# The zero-mass assumption in the $n$-body phase-space volume

**At the measure.** Set $\hbar=c=1$, with metric $(+,-,-,-)$ and total momentum $P$, $s=P^2>0$. For on-shell particles of positive energy,

$$d\Phi_n=(2\pi)^4\,\delta^4\Big(P-\sum_i p_i\Big)\prod_{i=1}^n\frac{d^3p_i}{(2\pi)^3\,2E_i},$$

and $\Phi_n$ is its integral. The particles are labelled. In $e^+e^-\to e^+e^-e^+e^-$ the identical-particle factor $1/(2!\,2!)$ cancels in every ratio below.

**At the factorisation: masses are still arbitrary.** For $2\le j\le n-1$ insert $1=\int d^4Q\,\delta^4(Q-p_1-\dots-p_j)$ and use $d^4Q=dQ^2\,d^3Q/2E_Q$. The new delta function takes a factor $(2\pi)^4$ and the new one-particle measure takes $(2\pi)^{-3}$, which leaves $1/2\pi$ to compensate:

$$d\Phi_n(P)=\frac{dQ^2}{2\pi}\,d\Phi_{n-j+1}(P;Q,p_{j+1},\dots,p_n)\,d\Phi_j(Q;p_1,\dots,p_j).\tag{1}$$

For two bodies of squared masses $xs$ and $ys$, the rest-frame momentum is $|\mathbf p|=\sqrt{s\lambda}/2$, and

$$\Phi_2=\frac{|\mathbf p|}{4\pi\sqrt s}=\frac{\sqrt{\lambda(x,y)}}{8\pi},\qquad \lambda(x,y)=(1-x-y)^2-4xy.\tag{2}$$

**At the closed volume: here the assumption enters.** The rescaling $p_i\to\xi p_i$ turns $p_i^2=m^2$ into $p_i^2=\xi^2m^2$, so it preserves the mass shell when $m=0$. It multiplies the $k$-body measure by $\xi^{2k-4}$. The massless volume is therefore a pure power, $\Phi_k^0(Q^2)=c_k(Q^2)^{k-2}$.

Take $j=n-1$ and $x=Q^2/s$ in (1). Zero mass also sets the limits $0\le x\le1$ and gives $\sqrt{\lambda(x,0)}=1-x$. Hence

$$c_n=\frac{c_{n-1}}{16\pi^2}\int_0^1x^{n-3}(1-x)\,dx=\frac{c_{n-1}}{16\pi^2(n-1)(n-2)}.$$

Starting from $c_2=1/8\pi$,

$$\Phi_n^0=(2\pi)^{4-3n}\Big(\frac\pi2\Big)^{n-1}\frac{s^{n-2}}{(n-1)!\,(n-2)!}.\tag{3}$$

**Restoring the electron mass.** Give all four final particles the mass $m$, and put $\mu=m^2/s<1/16$ and $L=\ln(1/\mu)$. Apply (1) twice to form two pairs with squared invariant masses $xs$ and $ys$. By (2), the first pair has volume $\beta(x)/8\pi$, where $\beta(x)=\sqrt{1-4\mu/x}$ for $x>4\mu$ and $\beta=0$ otherwise, and likewise the second. Dividing by $\Phi_4^0=s^2/[12(2\pi)^2(8\pi)^3]$ from (3) gives

$$R\equiv\frac{\Phi_4}{\Phi_4^0}=12\iint_{\sqrt x+\sqrt y\le1}\sqrt{\lambda(x,y)}\;\beta(x)\,\beta(y)\,dx\,dy.\tag{4}$$

The substitution $y=1+x-2\sqrt x\cosh t$ makes $\lambda=4x\sinh^2t$, with $0\le t\le-\tfrac12\ln x$, so that

$$F(x)\equiv\int_0^{(1-\sqrt x)^2}\sqrt\lambda\,dy=\frac{1-x^2}{2}+x\ln x.$$

Since $\int_0^1F\,dx=1/12$, (4) returns $R=1$ at $\mu=0$.

**Why a Taylor expansion fails.** Inserting $\beta\approx1-2\mu/x$ produces $\mu\int_0^1F\,dx/x$, which diverges because $F(0)=1/2$. The pair threshold $x=4\mu$ has to be kept. Write $\beta=1-\eta$ instead, with $0\le\eta\le1$. The symmetry between $x$ and $y$ gives

$$1-R=A-C,\qquad A=24\int_0^1\eta F\,dx,\qquad C=12\iint\sqrt\lambda\;\eta(x)\,\eta(y)\,dx\,dy.$$

On the domain of (4), $\lambda=[1-(\sqrt x+\sqrt y)^2][1-(\sqrt x-\sqrt y)^2]$ lies between 0 and 1. With $D=\int_0^1\eta\,dx$, this yields $0\le C\le12D^2$, or

$$A-12D^2\le1-R\le A.\tag{5}$$

**Extracting the first correction.** With $v=\sqrt{1-4\mu}$, direct integration gives

$$D=1-v+4\mu\ln\frac{1+v}{2\sqrt\mu}=2\mu(L+1)+O(\mu^2).$$

Thus $C=O(\mu^2L^2)$, and the two pairs contribute additively at first order. Separate the constant part of $F$:

$$A=12D+12\int_0^1\eta(x)\,(2x\ln x-x^2)\,dx.$$

The bracket vanishes at $x=0$, so $\eta$ can now be replaced by $2\mu/x$. For $x>4\mu$, the identity $\eta=2\mu/x+\eta^2/2$ and the inequality $\eta\le4\mu/x$ bound the error in $\eta$ by $8\mu^2/x^2$. For $x<4\mu$ it is at most $2\mu/x$. The error in the integral is therefore $O(\mu^2L^2)$, and what remains is

$$2\mu\int_0^1(2\ln x-x)\,dx=-5\mu.$$

Collecting $24\mu(L+1)-60\mu$ gives, for $\mu\to0$,

$$\boxed{R=1-24\,\frac{m^2}{s}\left(\ln\frac{s}{m^2}-\frac32\right)+O(\mu^2L^2).}\tag{6}$$

The logarithm comes from the range $4\mu\ll x\ll1$, where $\eta F\approx\mu/x$ and each decade of pair mass removes the same volume.

**How large it is in $e^+e^-\to e^+e^-e^+e^-$.** The electron mass is 0.511 MeV, which puts the threshold at $\sqrt s=4m$, or 2.04 MeV. The table compares the fractional loss $1-R$ from (6) with the bounds (5), where $A$ is evaluated by quadrature.

| $\sqrt s$ | First correction | Lower bound | Upper bound |
|---|---|---|---|
| 10 MeV | 0.2787 | 0.2588 | 0.2745 |
| 100 MeV | 0.005673 | 0.005668 | 0.005672 |
| 1 GeV | 8.559 × 10⁻⁵ | 8.559 × 10⁻⁵ | 8.559 × 10⁻⁵ |
| 10 GeV | 1.145 × 10⁻⁶ | 1.145 × 10⁻⁶ | 1.145 × 10⁻⁶ |

At 10 MeV the double integral (4) gives a loss of 0.264, inside the bounds and below the first-order value. According to (6), the loss falls to 1 % at 73 MeV.

Compared with the bounds (5), the first correction (6) overestimates the loss $1-R$ at low energy, as the plot against $\sqrt s$ for $m=$ 0.511 MeV shows. Towards threshold it lies above the upper bound, and the two bounds move apart. Above about 10 MeV the three curves merge, so (6) is accurate well before the loss has fallen to 1 %.

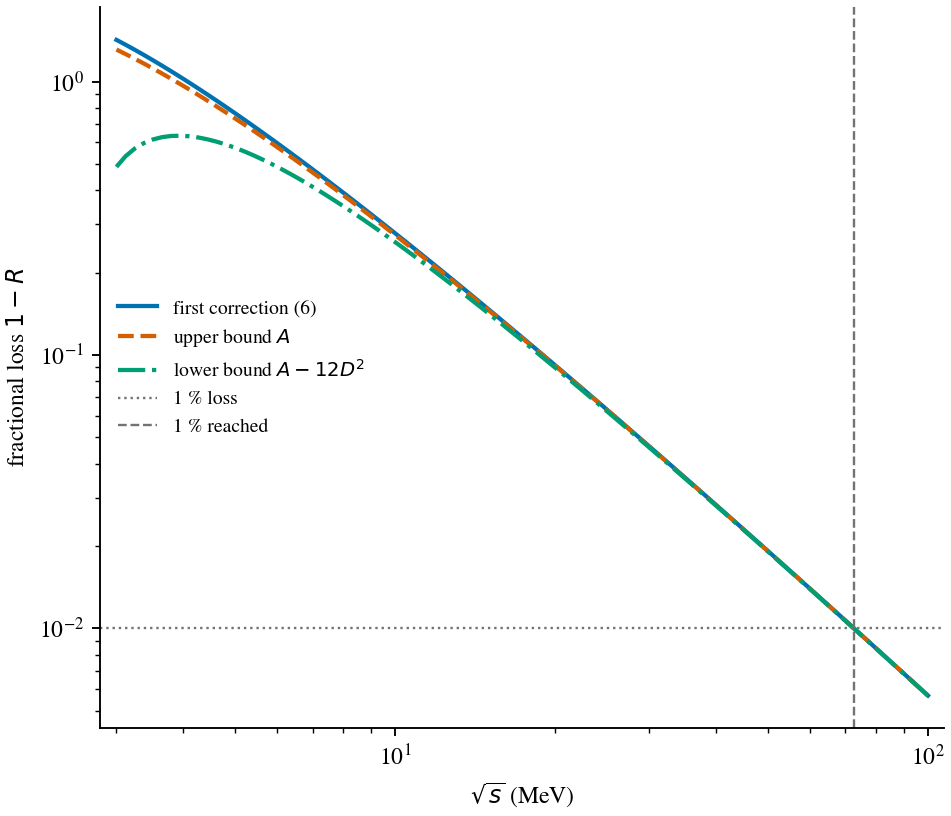

At 1 GeV, $\mu$ is 2.61 × 10⁻⁷ and the loss is 8.56 × 10⁻⁵. The bounds limit the relative error of this first-order loss to 1.4 × 10⁻⁵. The two-body volume (2) loses $2\mu$ at first order, so the four-body loss is larger by the factor $12(L-3/2)$, here 164.

**What the number applies to.** Equation (6) weights all configurations equally. It gives the factor by which the constant event weight $\Phi_4^0$ of a uniform massless generator, such as RAMBO, must be multiplied to reproduce the massive volume. It carries over to a cross section under the premises that the squared amplitude is constant and that both it and the incoming flux factor are kept the same in the massive and massless cases. With a weight $1/x$ inserted in (4), the massive integral stays finite because $x\ge4\mu$, whereas the massless one, $12\int_0^1F\,dx/x$, diverges. For that weight the mass cannot be set to zero, however small $\mu$ is.